**Prediction: turn the wafer by 20° on the scanner, and the gap between the blue curves closes.**

The wafer is fused silica with a thin molybdenum film. Simulated scans along three diameters give the curvature changes $k_0$, $k_{45}$ and $k_{90}$ caused by the film, and linear plate theory for an isotropic wafer converts them to a uniform film stress. In the figure, $k_0$ and $k_{90}$ are held fixed while $k_{45}$ varies.

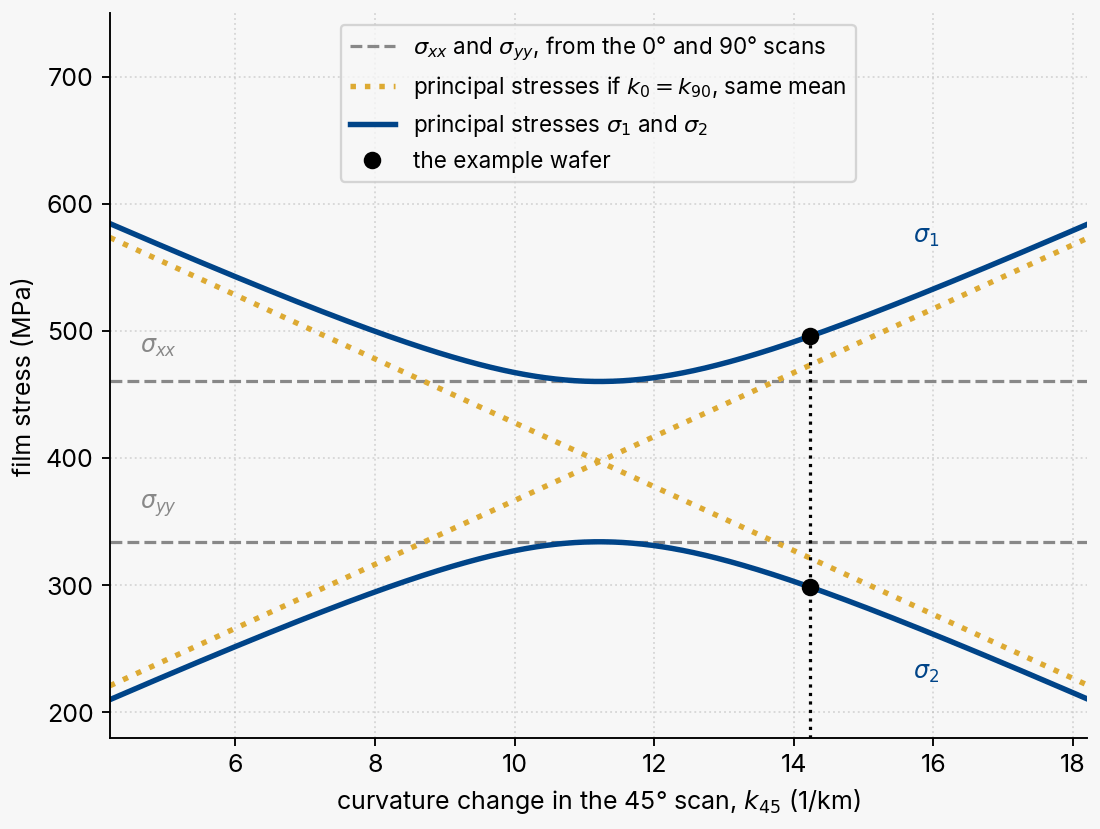

Start with the dashed grey lines. They are the normal stresses $\sigma_{xx}$ and $\sigma_{yy}$ along the 0° and 90° scans, and they are flat because $k_{45}$ carries no information about them. Call half their separation $d$, about 63 MPa.

The yellow lines add the shear stress $\sigma_{xy}$, which is proportional to $k_{45}-(k_0+k_{90})/2$. They show $\bar\sigma\pm\sigma_{xy}$, where $\bar\sigma$ is the mean of the two normal stresses, and they cross where the shear vanishes.

The blue curves combine both contributions:

$$\sigma_{1,2}=\bar\sigma\pm\sqrt{d^2+\sigma_{xy}^2}.$$

This has the form of a two-level avoided crossing, with $d$ as the coupling. The smallest blue gap is therefore the grey separation, $2d$.

The black dots select one wafer, and they also reveal its orientation. Half their separation is about 99 MPa. If the axis of larger stress lies at angle $\phi$ from the 0° scan, then $\cos2\phi=d/99\approx0.64$, so $\phi\approx25^\circ$. The sign is positive because the dots lie to the right of the yellow crossing.

Now turn the wafer by 20° towards larger scan angles and repeat all the scans, including those of the bare wafer. The axis of larger stress moves to 45°, midway between the 0° and 90° scans, which must then agree. I predict four things for the redrawn figure:

- The grey lines merge at the height of the yellow crossing.
- The yellow lines stay where they are, since $k_0+k_{90}$ does not change under rotation.
- The blue curves become a V and an inverted V, touching at the crossing and lying on the yellow lines.
- The dots keep their heights, because turning a wafer cannot change its principal stresses. They slide sideways. To find the new $k_{45}$, go horizontally from the upper dot to the rising yellow line and read the axis below.

The same stresses would now depend differently on the data. At its present position, the upper dot sits where the blue curve is still bending and is less steep than the yellow line. After the turn it would sit on the full slope, about 25 MPa per km⁻¹. An error of 0.1 km⁻¹ in $k_{45}$ alone would then shift $\sigma_1$ by 2.5 MPa. Turn the wafer 25° the other way instead, and the dots would sit at the turning points of a wider blue gap, where a small error in $k_{45}$ has no first-order effect on either principal stress.